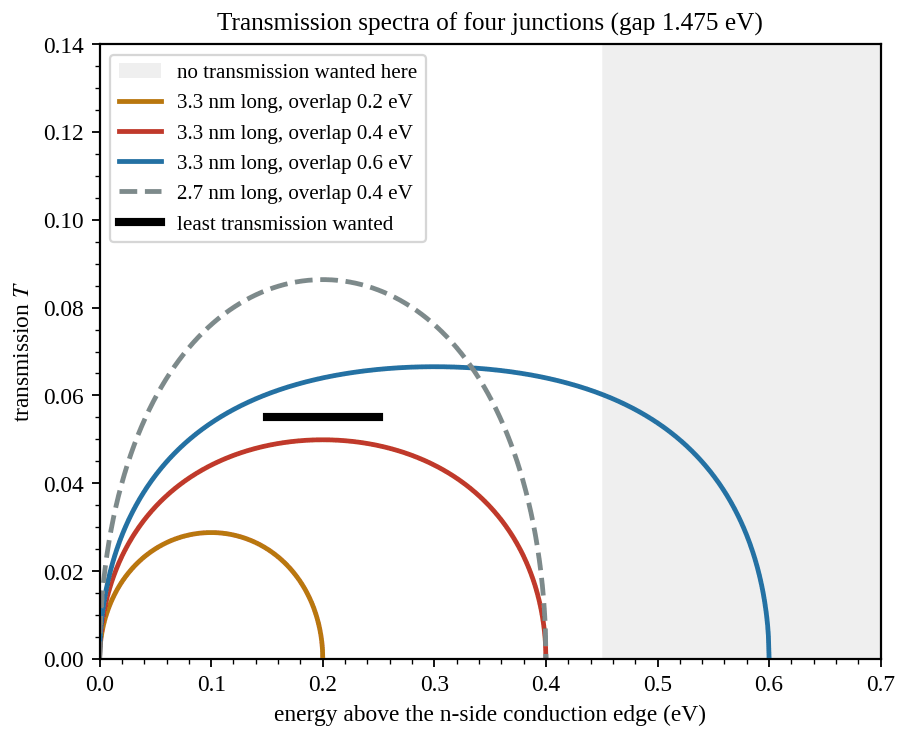

**Exercise**

A p-n junction is to serve as an energy filter for band-to-band tunnelling. It must transmit at least as much as the black bar demands over the bar's whole width, and nothing in the shaded range. The spectra come from a coherent two-band chain model with equal electron and light-hole masses. The overlap is the height of the p-side valence edge above the n-side conduction edge.

1. Which of the four junctions do you choose?
2. Suppose the length must stay at 3.3 nm, but the overlap can be tuned continuously. Can the specification be met? Estimate from the curves.
3. In a uniform field, WKB gives $T\approx e^{-B/F}$, with $B=19.8$ MV/cm here. The field is $F=(E_g+\Delta)/(eL)$, with gap $E_g$, overlap $\Delta$, length $L$ and elementary charge $e$. Does the field account for the difference in height between the two junctions of equal overlap?

**Solution**

**1.** Each curve returns to zero at an energy equal to its overlap, because above it the p side has no valence states to tunnel from. The shaded range therefore excludes the blue curve. Of the remaining three, only the grey dashed curve passes above the bar. Choose the 2.7 nm junction with 0.4 eV overlap.

**2.** The cutoff allows $\Delta\le 0.45$ eV. At the bar's left end, 0.15 eV, the solid curves rise with overlap, so the best candidate is $\Delta=0.45$ eV. Reading there gives about 0.025, 0.0485 and 0.060 for overlaps of 0.2, 0.4 and 0.6 eV. Linear interpolation between the last two gives

$$T\approx 0.0485+\tfrac14(0.060-0.0485)\approx 0.051.$$

The three readings bend downwards with overlap, so a straight line is slightly low; a parabola through all three gives about 0.0525. Both estimates miss the required 0.055. At 3.3 nm, tuning the overlap alone doesn't suffice.

**3.** For $\Delta=0.4$ eV the potential drop is 1.875 V, so

$$F_{3.3}=5.68\ \text{MV/cm},\qquad F_{2.7}=6.94\ \text{MV/cm}.$$

WKB predicts a gain of

$$\exp\!\left[19.8\left(\frac{1}{5.68}-\frac{1}{6.94}\right)\right]\approx 1.9.$$

The maxima of the red and grey curves give $0.086/0.050\approx1.7$. The field thus explains the gain but slightly overestimates it. Effects outside this formula, such as reflections where the field begins and ends, offset part of the increase: the red maximum is 1.6 times its WKB value, the grey one only 1.5 times.

This gives the order of design: set the cutoff with the overlap, then raise the transmission with the length, which leaves the cutoff in place. The price is field: both values lie above the 1 to 3 MV/cm of usual tunnel diodes, so the choice holds for this model and is not yet a device recipe.

The calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
